# Gas-diffusion ceiling on oxide growth in a reflow oven

A liquid solder surface can oxidise no faster than oxygen reaches it. If the oxygen has to cross a layer of still gas, diffusion through that layer sets an upper bound on the oxide thickness, whatever the reaction at the surface. The bound has two parts: oxygen that crosses the layer from the oven gas, and oxygen that was in the layer at the start.

## Premises and conventions

The coordinate $z$ points from the metal surface, $z=0$, into the gas. The still layer ends at $z=\delta$.

1. The geometry is planar, and the surface keeps its area.
2. The layer has uniform temperature $T$ and pressure $P$. Oxygen moves through it by diffusion with a constant coefficient $D$, and no reaction takes place inside the gas. The drift caused by the uptake itself is left out here and is treated in step 6.
3. The oven gas holds the oxygen concentration at $z=\delta$ at a constant value $c_b$.
4. At $t=0$ the layer is filled with oven gas, so $c(z,0)=c_b$.
5. The surface concentration $c_s(t)=c(0,t)$ may vary in any way that keeps it bounded and $c_s\ge 0$.
6. All oxygen in the newly grown oxide has crossed the gas–surface boundary as O$_2$ since $t=0$.
7. The oxide is dense, with molar volume $V_{ox}$ per mole of formula units. One formula unit takes up $n$ molecules of O$_2$: $n=1$ for SnO$_2$ and $n=1/2$ for SnO.

The oxygen level $x_b$ is a mole fraction, with 1 ppm equal to $10^{-6}$. For an ideal gas,

$$c_b=\frac{x_bP}{RT}.$$

The thickness $h$ is the volume of new oxide divided by the surface area.

## Step 1: From oxygen uptake to oxide thickness

Let $N(t)$ be the net amount of O$_2$ taken up per unit area between time 0 and $t$. An oxide thickness $h$ contains $h/V_{ox}$ moles of formula units per unit area, and these hold $nh/V_{ox}$ moles of O$_2$. By premise 6 this amount cannot exceed $N$:

$$h(t)\le\frac{V_{ox}}{n}\,N(t).$$

Equality holds when all the oxygen taken up goes into the oxide. What remains is to bound $N(t)$.

## Step 2: An exact balance for the uptake

In the layer the concentration obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}.$$

The flux towards the metal, counted positive, is

$$J(t)=D\left.\frac{\partial c}{\partial z}\right|_{z=0},\qquad N(t)=\int_0^tJ(t')\,dt'.$$

Multiply the diffusion equation by $(\delta-z)$ and integrate over the layer. Integration by parts on the right-hand side gives

$$D\int_0^\delta(\delta-z)\frac{\partial^2c}{\partial z^2}\,dz
=D\left[(\delta-z)\frac{\partial c}{\partial z}\right]_0^\delta+D\int_0^\delta\frac{\partial c}{\partial z}\,dz
=-\delta J+D(c_b-c_s).$$

The weight $(\delta-z)$ vanishes at the outer edge, so the unknown flux there drops out. Hence

$$\frac{d}{dt}\int_0^\delta(\delta-z)\,c\,dz=-\delta J+D(c_b-c_s).$$

Integrating over time and dividing by $\delta$ yields

$$N(t)=\frac{D}{\delta}\int_0^t\left[c_b-c_s(t')\right]dt'+\frac1\delta\int_0^\delta(\delta-z)\left[c(z,0)-c(z,t)\right]dz.$$

The first term is the supply across the layer. The second is the contribution from the change in the layer's own oxygen content.

## Step 3: Bounding both terms

Since $c_s\ge0$, the first term is at most $Dc_bt/\delta$.

The second term needs a lower bound on $c(z,t)$. Compare the concentration with the straight line that joins zero at the surface to $c_b$ at the outer edge:

$$u(z,t)=c(z,t)-c_b\frac z\delta.$$

The straight line has no second derivative and does not change with time, so $u$ also obeys the diffusion equation. Its boundary and starting values are

$$u(0,t)=c_s(t)\ge0,\qquad u(\delta,t)=0,\qquad u(z,0)=c_b\left(1-\frac z\delta\right)\ge0.$$

The minimum principle for bounded solutions of the diffusion equation states that a solution which is nonnegative initially and on both boundaries stays nonnegative. Therefore $c(z,t)\ge c_bz/\delta$, and

$$\frac1\delta\int_0^\delta(\delta-z)\left[c_b-c(z,t)\right]dz
\le\frac{c_b}{\delta}\int_0^\delta(\delta-z)\left(1-\frac z\delta\right)dz
=\frac{c_b}{\delta^2}\int_0^\delta(\delta-z)^2dz=\frac{c_b\delta}{3}.$$

Adding the two bounds gives

$$N(t)\le c_b\left(\frac{Dt}{\delta}+\frac\delta3\right).$$

With step 1, the ceiling on the oxide thickness is

$$\boxed{h_{max}(t)=\frac{V_{ox}c_b}{n}\left(\frac{Dt}{\delta}+\frac\delta3\right)
=\frac{V_{ox}x_bP}{nRT}\left(\frac{Dt}{\delta}+\frac\delta3\right)}$$

No rate constant of the surface reaction appears. At fixed $T$, $P$, $D$, $\delta$, $t$ and oxide composition, the ceiling is proportional to the oxygen level in ppm.

## Step 4: When the start-up term can be dropped

The ratio of the second term to the first is

$$\frac{\delta/3}{Dt/\delta}=\frac{\delta^2}{3Dt}.$$

For $\delta^2\ll3Dt$ the ceiling reduces to the steady-supply form

$$h_{steady}=\frac{V_{ox}Dc_bt}{n\delta}.$$

This shorter form is itself a strict bound under a different starting condition. Suppose the layer starts on the straight profile $c(z,0)=c_bz/\delta$. Then $u(z,0)=0$, and the minimum principle again gives $c(z,t)\ge c_bz/\delta=c(z,0)$. The second term of the balance in step 2 is then zero or negative, and $N\le Dc_bt/\delta$ follows.

The layer thickness acts on the two parts in opposite directions:

$$\frac{\partial}{\partial\delta}\left(\frac{Dt}{\delta}+\frac\delta3\right)=-\frac{Dt}{\delta^2}+\frac13.$$

A thicker still layer lowers the ceiling as long as $\delta^2<3Dt$.

## Step 5: A surface that approaches the ceiling

Consider a surface that consumes every oxygen molecule on arrival, so that $c_s=0$ for $t>0$. The difference $u$ then vanishes at both edges and can be expanded in sine functions. The coefficients of the starting profile are

$$2\int_0^1(1-y)\sin(m\pi y)\,dy=\frac{2}{m\pi},\qquad m=1,2,3,\ldots$$

Each sine function decays at its own rate, which gives

$$c(z,t)=c_b\left[\frac z\delta+\sum_{m=1}^\infty\frac{2}{m\pi}\sin\left(\frac{m\pi z}{\delta}\right)e^{-m^2\pi^2Dt/\delta^2}\right].$$

Differentiation at $z=0$ gives the flux for $t>0$:

$$J(t)=\frac{Dc_b}{\delta}\left[1+2\sum_{m=1}^\infty e^{-m^2\pi^2Dt/\delta^2}\right].$$

Every term of the sum is positive, so the flux exceeds its steady value $Dc_b/\delta$ at every finite time. This excess is the reason for the start-up term. Integrating over time and using $\sum_{m=1}^\infty1/m^2=\pi^2/6$,

$$N(t)=c_b\left[\frac{Dt}{\delta}+\frac\delta3-\frac{2\delta}{\pi^2}\sum_{m=1}^\infty\frac{e^{-m^2\pi^2Dt/\delta^2}}{m^2}\right].$$

Because $m^2\ge1$, the last term is no larger than $(c_b\delta/3)\,e^{-\pi^2Dt/\delta^2}$. The uptake therefore approaches the ceiling exponentially once $t$ exceeds $\delta^2/(\pi^2D)$. The constant $1/3$ cannot be replaced by a smaller one that holds for all times.

Step 5 is illustrated by the uptake of the fully absorbing surface, plotted in units of $c_b\delta$ against $Dt/\delta^2$ between the ceiling and the steady supply $Dc_bt/\delta$. In these scaled variables the curves hold for any $D$, $\delta$ and $c_b$, with the layer initially filled with oven gas. The uptake rises steeply away from the steady-supply line and closes in on the ceiling after the marked time $\delta^2/(\pi^2D)$.

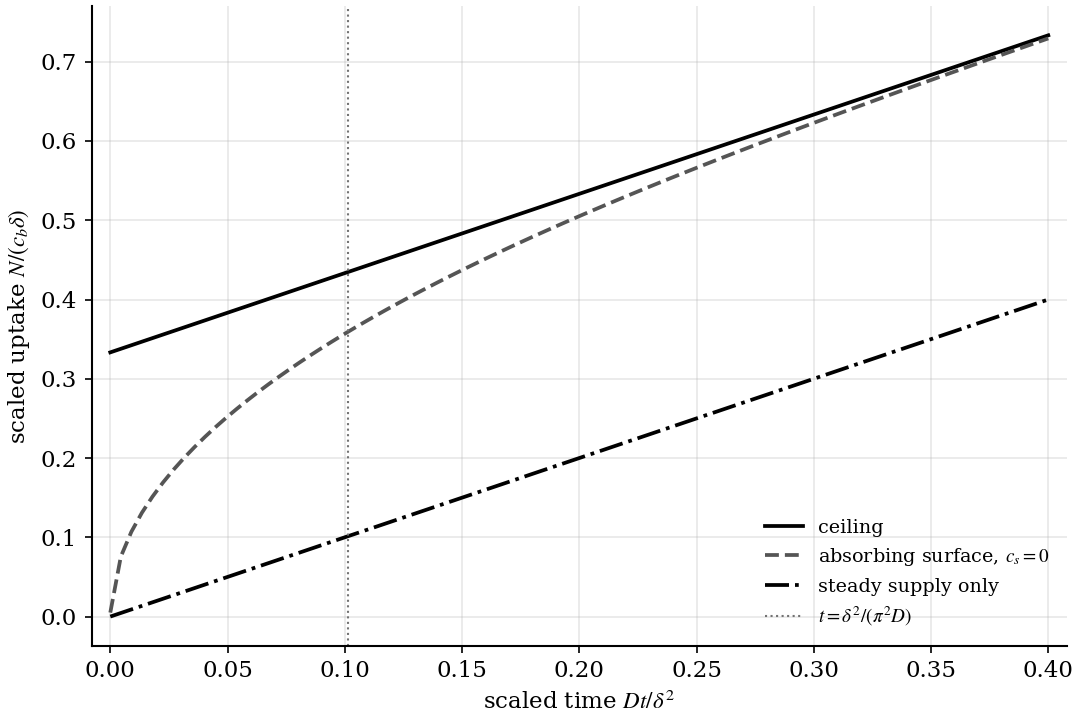

## Step 6: The drift caused by the uptake

The metal is taken to absorb oxygen but no nitrogen. In the steady state the net nitrogen flux is then zero, and the total molar flux towards the surface equals the oxygen flux $J$. Let $C=P/(RT)$ be the total molar concentration. The oxygen flux is the sum of a drift part and a diffusion part:

$$J=xJ+CD\frac{dx}{dz}\quad\Longrightarrow\quad J\,dz=CD\frac{dx}{1-x}.$$

Integration from $x=0$ at the surface to $x_b$ at the outer edge gives

$$J=\frac{CD}{\delta}\left[-\ln(1-x_b)\right]
=\frac{CDx_b}{\delta}\left(1+\frac{x_b}{2}+\frac{x_b^2}{3}+\cdots\right).$$

Drift thus raises the largest steady flux by the relative amount $x_b/2$ to leading order. The proportionality to the ppm level belongs to the dilute limit $x_b\ll1$, in which this correction vanishes.

## Numerical illustration: liquid Sn-Ag-Cu in nitrogen

A planar liquid Sn-Ag-Cu surface is held for 60 s in nitrogen with 1000 ppm O$_2$. The gas layer is at 520 K and 100 kPa. The model uses these assumed parameters:

- diffusion coefficient of oxygen in the gas, $D=$ 0.5 cm²/s
- still-layer thickness, $\delta=$ 5 mm
- oxide formula SnO$_2$, hence $n=$ 1
- oxide molar volume, $V_{ox}=$ 20 cm³/mol

The calculation proceeds in the order of the derivation.

| Quantity | Expression | Value |
|---|---|---|
| Oxygen concentration | $c_b=x_bP/(RT)$ | 0.0231 mol/m³ |
| Largest steady flux | $Dc_b/\delta$ | 2.31 × 10⁻⁴ mol/(m² s) |
| Steady part of the ceiling | $V_{ox}Dc_bt/(n\delta)$ | 278 nm |
| Start-up part of the ceiling | $V_{ox}c_b\delta/(3n)$ | 0.771 nm |
| Ceiling | $h_{max}$ | 278.3 nm |

The start-up part is 0.28 % of the steady part, so the steady-supply form suffices for this model at two-figure precision. By step 6, drift would raise the steady flux by 0.050 %.

The proportionality also turns a thickness target into an oxygen specification. To bring the ceiling down to 10 nm with all other parameters unchanged, the oxygen level must be

$$x_b=\frac{n\,h_{max}RT}{V_{ox}P\left(Dt/\delta+\delta/3\right)},$$

which is 35.9 ppm. If the oxide were SnO with the same assumed molar volume, $n=1/2$ would double the ceiling and halve this permitted oxygen level.

For the stated model, 60 s at 1000 ppm O$_2$ can therefore add no more than 278 nm of oxide, whatever the surface kinetics.